# Dew condition for a mixed HF–solvent film

A vapour that carries hydrogen fluoride and a solvent can deposit a liquid film on an oxide while each of the two is below its own saturation pressure. The threshold is found by writing down the Gibbs energy of condensing a film of arbitrary composition and then asking whether any composition makes it negative.

## 1. Premises and notation

Index 1 denotes HF and index 2 the solvent. Their partial pressures at the oxide surface are $p_1=p_\mathrm{HF}$ and $p_2=p_\mathrm{s}$, both greater than zero. The HF mole fraction of the liquid is $x=x_\mathrm{HF}$, so the solvent mole fraction is $1-x$. The gas constant is $R$. The model rests on five premises.

1. **Reservoir.** Vapour, film and oxide share one temperature $T$ and one total pressure $P$. The vapour is a reservoir: forming a film does not change $p_1$ or $p_2$.
2. **Ideal vapour.** The vapour is an ideal gas mixture of HF, solvent and nitrogen, each present as single molecules.
3. **Binary liquid.** The film consists of HF and solvent. Nitrogen does not dissolve in it, and the oxide is treated as a support that adds nothing to the liquid.
4. **Reference liquids.** Each pure component has a liquid state at $T$, with saturation pressure $P_1^*=P_\mathrm{HF}^*$ or $P_2^*=P_\mathrm{s}^*$. The Gibbs energy of a liquid is taken to be independent of pressure.
5. **Bulk film.** The film is flat, uniform and has the properties of the bulk liquid. Its interfaces contribute a Gibbs energy per unit area, $\Delta\sigma$ relative to the bare oxide, that depends on neither thickness nor composition.

The statement that a liquid *condenses* is meant thermodynamically: a bulk film can coexist with the vapour, or it lowers the Gibbs energy by growing. The case of coexistence is called the *onset* or dew point.

## 2. Gibbs energy of condensation

### The vapour

By premise 2, the chemical potential of component $i$ in the vapour is

$$\mu_i^\mathrm{V}=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},$$

where $p^\circ$ is a standard pressure. The pure liquid is in equilibrium with its own vapour at $P_i^*$, so its chemical potential is

$$\mu_i^*=\mu_i^\circ(T)+RT\ln\frac{P_i^*}{p^\circ}.$$

By premise 4 this value also holds at the total pressure $P$. Subtracting the second expression from the first removes the standard state:

$$\mu_i^\mathrm{V}-\mu_i^*=RT\ln r_i,\qquad r_i\equiv\frac{p_i}{P_i^*}.\tag{1}$$

The *saturation ratio* $r_i$ measures how close component $i$ is to condensing as a pure liquid, which it does at $r_i=1$.

### The liquid

The molar Gibbs energy of the liquid is written as the sum of the pure-liquid terms, the ideal mixing term and a remainder:

$$G_\mathrm{m}=x\mu_1^*+(1-x)\mu_2^*+RT\left[x\ln x+(1-x)\ln(1-x)+e(x)\right].\tag{2}$$

This equation defines $e(x)$, the molar excess Gibbs energy in units of $RT$. It vanishes for the pure liquids, $e(0)=e(1)=0$, and it is assumed to be smooth on $0\le x\le1$. An *ideal* film has $e=0$ at every composition.

### The transfer

Let $n$ moles of liquid per unit area form from the vapour. The reservoir gives up $nx$ moles of HF and $n(1-x)$ moles of solvent, so the Gibbs energy per unit area changes by

$$\Delta G=n\left[G_\mathrm{m}-x\mu_1^\mathrm{V}-(1-x)\mu_2^\mathrm{V}\right]+\Delta\sigma .$$

Inserting (1) and (2) cancels the pure-liquid chemical potentials and leaves $\Delta G=nRT\,g(x)+\Delta\sigma$, with

$$g(x)=x\ln\frac{x}{r_1}+(1-x)\ln\frac{1-x}{r_2}+e(x).\tag{3}$$

At fixed temperature and pressure, a spontaneous change lowers the Gibbs energy. Since $\Delta\sigma$ is a constant, the change on thickening a film of given composition is $\partial\Delta G/\partial n=RT\,g(x)$, and the sign of $g$ decides between growth and evaporation.

The film is free to take any composition, so the deciding quantity is the lowest value of $g$. Call this value $g_\mathrm{min}$, call the composition at which it occurs $x_\mathrm{m}$, and define the *saturation ratio of the mixture* by

$$\Sigma\equiv\exp(-g_\mathrm{min}).\tag{4}$$

There are three cases.

- If $\Sigma<1$, then $g>0$ at every composition, and any bulk film lowers the Gibbs energy by evaporating.
- If $\Sigma=1$, a film of composition $x_\mathrm{m}$ can thicken or thin with no change of Gibbs energy. This is the onset.
- If $\Sigma>1$, a film of composition $x_\mathrm{m}$ lowers the Gibbs energy by growing, and at sufficient thickness the gain outweighs any fixed $\Delta\sigma$.

The dew condition is therefore $\Sigma\ge1$.

## 3. The ideal film

Set $e=0$ in (3) and call the result $g_\mathrm{id}$. The derivative of $x\ln(x/r_1)$ is $\ln(x/r_1)+1$, and that of $(1-x)\ln[(1-x)/r_2]$ is $-\ln[(1-x)/r_2]-1$. The constants cancel in the sum:

$$g_\mathrm{id}'(x)=\ln\frac{x}{1-x}-\ln\frac{r_1}{r_2},\qquad g_\mathrm{id}''(x)=\frac{1}{x(1-x)}.\tag{5}$$

The first derivative runs from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$, and the second derivative is positive in between. There is thus a single stationary point, and it is the minimum. It lies where $x/(1-x)=r_1/r_2$, that is, at

$$x_\mathrm{id}=\frac{r_1}{S},\qquad 1-x_\mathrm{id}=\frac{r_2}{S},\qquad S\equiv r_1+r_2.\tag{6}$$

At this composition both logarithms in (3) have the argument $1/S$. Their weights $x_\mathrm{id}$ and $1-x_\mathrm{id}$ add up to one, so

$$g_\mathrm{id}(x_\mathrm{id})=-\ln S.\tag{7}$$

Comparison with (4) gives $\Sigma=S$ for the ideal film. The dew condition $\Sigma\ge1$ becomes

$$\boxed{\;\frac{p_\mathrm{HF}}{P_\mathrm{HF}^*}+\frac{p_\mathrm{s}}{P_\mathrm{s}^*}\ge1\;}\tag{8}$$

At onset $S=1$, and (6) gives the composition of the film:

$$\boxed{\;x_\mathrm{HF}=\frac{p_\mathrm{HF}}{P_\mathrm{HF}^*},\qquad 1-x_\mathrm{HF}=\frac{p_\mathrm{s}}{P_\mathrm{s}^*}\;}\tag{9}$$

Equations (9) are Raoult's law for the two components, and the equality in (8) says that the two mole fractions add up to one. Away from onset, the two equations (9) cannot both be met. For $S>1$ the composition $x_\mathrm{id}$ is the one with the largest gain of Gibbs energy per mole, and the film is not in equilibrium with the reservoir.

By (8), neither component has to be saturated. A vapour with $r_1=r_2=1/2$ is at its dew point, although each component is at half the pressure at which it would condense alone. The difference is supplied by the mixing term in (2), which is negative for every $0<x<1$.

## 4. The non-ideal film

### Activity coefficients

Let the liquid contain $n_1$ moles of HF and $n_2$ moles of solvent, with $n=n_1+n_2$ and $x=n_1/n$. Its chemical potentials are the derivatives of $nG_\mathrm{m}$ with respect to $n_1$ and $n_2$. The ideal mixing term contributes $RT\ln x$ and $RT\ln(1-x)$, respectively. For the excess term, use $\partial x/\partial n_1=(1-x)/n$ and $\partial x/\partial n_2=-x/n$ to obtain

$$\ln\gamma_1\equiv\frac{\partial(ne)}{\partial n_1}=e+(1-x)\,e',\qquad \ln\gamma_2\equiv\frac{\partial(ne)}{\partial n_2}=e-x\,e'.\tag{10}$$

These relations define the activity coefficients $\gamma_1$ and $\gamma_2$, in terms of which

$$\mu_1^\mathrm{L}=\mu_1^*+RT\ln(x\gamma_1),\qquad \mu_2^\mathrm{L}=\mu_2^*+RT\ln[(1-x)\gamma_2].$$

The weighted sum and the difference of the two relations (10) are

$$e=x\ln\gamma_1+(1-x)\ln\gamma_2,\qquad e'=\ln\gamma_1-\ln\gamma_2.\tag{11}$$

### The general dew condition

With (11), the function (3) and its derivative take the forms

$$g=x\ln\frac{x\gamma_1}{r_1}+(1-x)\ln\frac{(1-x)\gamma_2}{r_2},$$

$$g'=\ln\frac{x\gamma_1}{r_1}-\ln\frac{(1-x)\gamma_2}{r_2}.$$

Because $e'$ is bounded, $g'$ still tends to $-\infty$ at $x\to0$ and to $+\infty$ at $x\to1$. The lowest value of $g$ therefore lies inside the interval, where $g'=0$. There the two logarithms are equal. Since $g$ is their weighted mean, each of them equals $g_\mathrm{min}=-\ln\Sigma$, which gives

$$r_1=\Sigma\,x_\mathrm{m}\gamma_1,\qquad r_2=\Sigma\,(1-x_\mathrm{m})\gamma_2,\tag{12}$$

with both activity coefficients evaluated at $x_\mathrm{m}$. Divide each equation by its activity coefficient and add. The mole fractions sum to one, so the dew condition reads

$$\Sigma=\frac{p_1}{\gamma_1P_1^*}+\frac{p_2}{\gamma_2P_2^*}\ge1.\tag{13}$$

At onset, (12) gives $x_\mathrm{m}=p_1/(\gamma_1P_1^*)$. Together with (1), it also gives $\mu_i^\mathrm{L}=\mu_i^\mathrm{V}$ for both components, so the onset is a state of phase equilibrium. For $\gamma_1=\gamma_2=1$ the results (8) and (9) are recovered.

### The dew pressure

To compare onset pressures, hold the ratio of HF to solvent in the vapour fixed. Define the pressure of the condensable gases and the HF share of it:

$$p_\mathrm{c}=p_1+p_2,\qquad z=\frac{p_1}{p_\mathrm{c}}.$$

Multiplying both partial pressures by a factor $\lambda$ leaves $z$ unchanged and, by (3), subtracts $\ln\lambda$ from $g$ at every composition. The position $x_\mathrm{m}$ of the minimum stays where it is, and $\Sigma$ is multiplied by $\lambda$. Onset is thus reached at $\lambda=1/\Sigma$, where $p_\mathrm{c}$ has the value

$$P_\mathrm{d}=\frac{p_\mathrm{c}}{\Sigma}.\tag{14}$$

This *dew pressure* depends on $z$ and on the temperature. For the ideal film, $\Sigma=S$ gives

$$\frac{1}{P_\mathrm{d}^\mathrm{id}}=\frac{z}{P_1^*}+\frac{1-z}{P_2^*}.\tag{15}$$

## 5. Negative deviations lower the onset pressure

A liquid has *negative deviations* from Raoult's law if the partial pressures in equilibrium with it lie below the Raoult values. By (12) with $\Sigma=1$, this means $\gamma_1<1$ and $\gamma_2<1$ for $0<x<1$. The first relation in (11) then gives $e(x)<0$ throughout that interval.

The shift of the onset can be bounded without knowing $x_\mathrm{m}$. Write $g=g_\mathrm{id}+e$. The minimum of $g$ cannot exceed its value at the particular composition $x_\mathrm{id}$, so by (7)

$$g_\mathrm{min}\le-\ln S+e(x_\mathrm{id}).$$

The minimum of a sum also cannot lie below the sum of the separate minima. If $e_\mathrm{min}$ is the lowest value of $e$, then

$$g_\mathrm{min}\ge-\ln S+e_\mathrm{min}.$$

From (4) and (14), the ratio of the dew pressures at the same $z$ is $P_\mathrm{d}/P_\mathrm{d}^\mathrm{id}=S/\Sigma=\exp(g_\mathrm{min}+\ln S)$. Exponentiating the two inequalities gives

$$\boxed{\;\exp(e_\mathrm{min})\le\frac{P_\mathrm{d}}{P_\mathrm{d}^\mathrm{id}}\le\exp[e(x_\mathrm{id})]<1\;}\tag{16}$$

Negative deviations therefore move the onset to a lower pressure at every HF-to-solvent ratio, whatever the shape of the negative function $e(x)$. For such a liquid, (8) is sufficient for condensation but not necessary: a vapour with $\exp(g_\mathrm{min}+\ln S)\le S<1$ condenses although it fails the ideal test. The lower bound in (16) supplies a test in the other direction, since a vapour with $S<\exp(e_\mathrm{min})$ has $\Sigma<1$ and supports no bulk film.

## 6. A one-parameter liquid

To obtain numbers, assume the one-parameter Margules form

$$e(x)=Ax(1-x),\qquad A\le0.$$

Here $e'=A(1-2x)$, and (10) gives

$$\ln\gamma_1=A(1-x)^2,\qquad \ln\gamma_2=Ax^2.\tag{17}$$

A negative $A$ thus describes negative deviations, and $A=0$ is the ideal film. Adding $e'$ to the first derivative in (5) turns the condition $g'=0$ into

$$\ln\frac{x_\mathrm{m}}{1-x_\mathrm{m}}+A(1-2x_\mathrm{m})=\ln\frac{r_1}{r_2}.\tag{18}$$

The second derivative $g''=1/[x(1-x)]-2A$ is positive, so (18) has a single root. To test a given vapour, solve (18) for $x_\mathrm{m}$, evaluate (17), and insert the activity coefficients in (13).

The root can be bracketed. Suppose that $A<0$ and $r_1<r_2$, so that $x_\mathrm{id}<1/2$. Then $g'(x_\mathrm{id})=A(1-2x_\mathrm{id})$ is negative and $g'(1/2)=-\ln(r_1/r_2)$ is positive, which places $x_\mathrm{m}$ between $x_\mathrm{id}$ and $1/2$. In this case the first liquid is richer in HF than the ideal film would be.

The lowest value of $e$ is $A/4$, at $x=1/2$. The bounds (16) become

$$\exp(A/4)\le\frac{P_\mathrm{d}}{P_\mathrm{d}^\mathrm{id}}\le\exp[Ax_\mathrm{id}(1-x_\mathrm{id})].\tag{19}$$

Setting $\Sigma=1$ in (12) gives all onset states as a curve with the film composition as its parameter:

$$r_1=x\exp[A(1-x)^2],\qquad r_2=(1-x)\exp(Ax^2).\tag{20}$$

For $A=0$ this *dew curve* is the straight line $r_1+r_2=1$. For $A<0$ each exponential is smaller than one at $0<x<1$, so the curve lies on the low-pressure side of that line.

The response of $\Sigma$ to each partial pressure follows from (3). A small change of the pressures shifts $x_\mathrm{m}$, but the shift has no first-order effect on $g_\mathrm{min}$, because $g'=0$ there. The explicit dependence on $r_1$ and $r_2$ remains, and at fixed temperature it gives

$$\mathrm{d}\ln\Sigma=x_\mathrm{m}\,\mathrm{d}\ln p_1+(1-x_\mathrm{m})\,\mathrm{d}\ln p_2.\tag{21}$$

Raising either partial pressure raises $\Sigma$, and the weight of each relative change is the mole fraction of that component in the liquid.

## 7. Nitrogen carrier at fixed total pressure

Let $y_1$, $y_2$ and $y_\mathrm{N}=1-y_1-y_2$ be the mole fractions of HF, solvent and nitrogen in the vapour at the surface. Dalton's law gives $p_i=y_iP$. Nitrogen does not appear in (3), so it acts on the dew condition through dilution of the other two gases.

**Changing the dilution.** At fixed $z$ and fixed $P$, the condensable pressure is $p_\mathrm{c}=(1-y_\mathrm{N})P$. The condition $p_\mathrm{c}\ge P_\mathrm{d}$ becomes

$$y_\mathrm{N}\le y_\mathrm{N,d}=1-\frac{P_\mathrm{d}}{P}.\tag{22}$$

If $P_\mathrm{d}>P$, no dilution meets this condition, and even the undiluted mixture supports no bulk film.

**Changing the solvent fraction.** Now hold $y_1$ and $P$ fixed, with $r_1<1$, and exchange nitrogen for solvent. In the first equation of (20), $\mathrm{d}\ln r_1/\mathrm{d}x=1/x-2A(1-x)$ is positive, so $r_1$ rises steadily from 0 to 1 and the given $r_1$ fixes one onset composition $x_\mathrm{d}$. The second equation then gives the solvent fraction at onset:

$$y_{2,\mathrm{d}}=\frac{P_2^*}{P}\,(1-x_\mathrm{d})\exp(Ax_\mathrm{d}^2).\tag{23}$$

By (21), the liquid condenses for $y_2\ge y_{2,\mathrm{d}}$, a range that can be reached if $y_1+y_{2,\mathrm{d}}\le1$. For the ideal film, $x_\mathrm{d}=r_1$ and (23) reduces to $y_{2,\mathrm{d}}=(P_2^*/P)(1-r_1)$.

Under premises 1 to 5, equation (13) holds for any smooth $e(x)$, equations (8) and (9) for $e=0$, and the bounds (16) for $e<0$. Equations (17) to (20) and (23) require the Margules form in addition.

## 8. Numerical illustration: HF and water in nitrogen

Take water as the solvent and a total pressure of 20 kPa. The vapour at the oxide has an HF mole fraction of 0.15 and a water mole fraction of 0.12, which leaves 0.73 for nitrogen.

At the temperature of the surface, the model has assumed saturation pressures of 100 kPa for HF and 4 kPa for water. An ideal film is compared with a Margules film whose assumed parameter $A$ is −5. The results below belong to this model with its three assumed parameters.

**Saturation ratios.** The partial pressures are 3 kPa of HF and 2.40 kPa of water. Hence $p_\mathrm{c}$ is 5.40 kPa and $z$ is 0.556. The saturation ratios are $r_1$ = 0.0300 and $r_2$ = 0.600, so neither component would condense alone.

**Ideal film.** The sum in (8) is $S$ = 0.630. This is below one, so the ideal model supports no bulk film.

**Margules film.** The root of (18) is $x_\mathrm{m}$ = 0.290. At this composition, (17) gives $\gamma_1$ = 0.0804 and $\gamma_2$ = 0.657. The HF term in (13) is 0.373 and the water term is 0.914, which add up to $\Sigma$ = 1.29. This exceeds one, so the same vapour now condenses.

**Onset by dilution.** Changing the nitrogen fraction at fixed $z$ and fixed total pressure brings each model to its dew point. Equations (14), (15) and (22) give the following states.

| Quantity at onset | Ideal film | Margules film |
|---|---|---|
| Dew pressure $P_\mathrm{d}$ (kPa) | 8.57 | 4.20 |
| HF partial pressure (kPa) | 4.76 | 2.33 |
| Water partial pressure (kPa) | 3.81 | 1.87 |
| Nitrogen mole fraction $y_\mathrm{N,d}$ | 0.571 | 0.790 |
| HF mole fraction of the film | 0.0476 | 0.290 |

In the ideal column, the HF partial pressure divided by $P_1^*$ equals the HF mole fraction of the film, as (9) requires. The ratio of the two dew pressures is 0.490, which lies between the bounds 0.287 and 0.797 from (19). Both films contain a smaller share of HF than the condensable part of the vapour, and the Margules film is richer in HF than the ideal film by a factor of 6.09.

**Onset by water fraction.** With the HF mole fraction held at 0.15, the ideal film needs a water mole fraction of 0.194 to form. For the Margules film, the first equation of (20) gives $x_\mathrm{d}$ = 0.314, and (23) gives a water mole fraction of 0.0836. The given water fraction of 0.12 lies between these two thresholds. To keep the oxide free of a bulk Margules film at this total pressure, the water fraction must be brought below 0.0836 at the given HF fraction, or the nitrogen fraction raised above 0.790 at the given HF-to-water ratio.

The plot below shows the water fraction at onset, from (23), against the HF fraction of the vapour at a total pressure of 20 kPa, for the ideal film and for the Margules film with $A$ = −5; each liquid condenses on and above its own curve. Both curves start from the pure-water value of 0.20, but the ideal threshold falls slowly along a straight line, while the Margules threshold drops steeply with the first additions of HF. The given vapour lies between the curves, so it condenses as a Margules film but not as an ideal one.

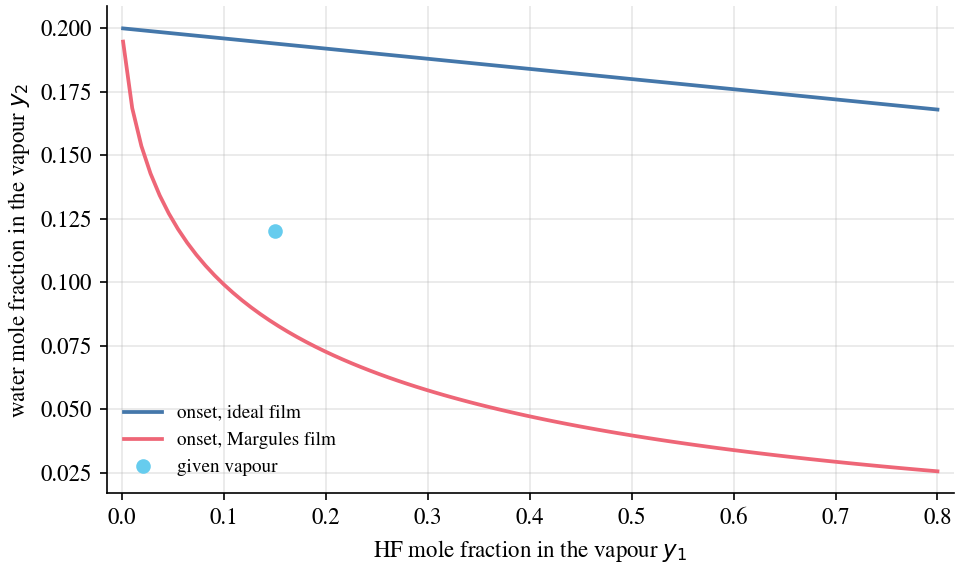

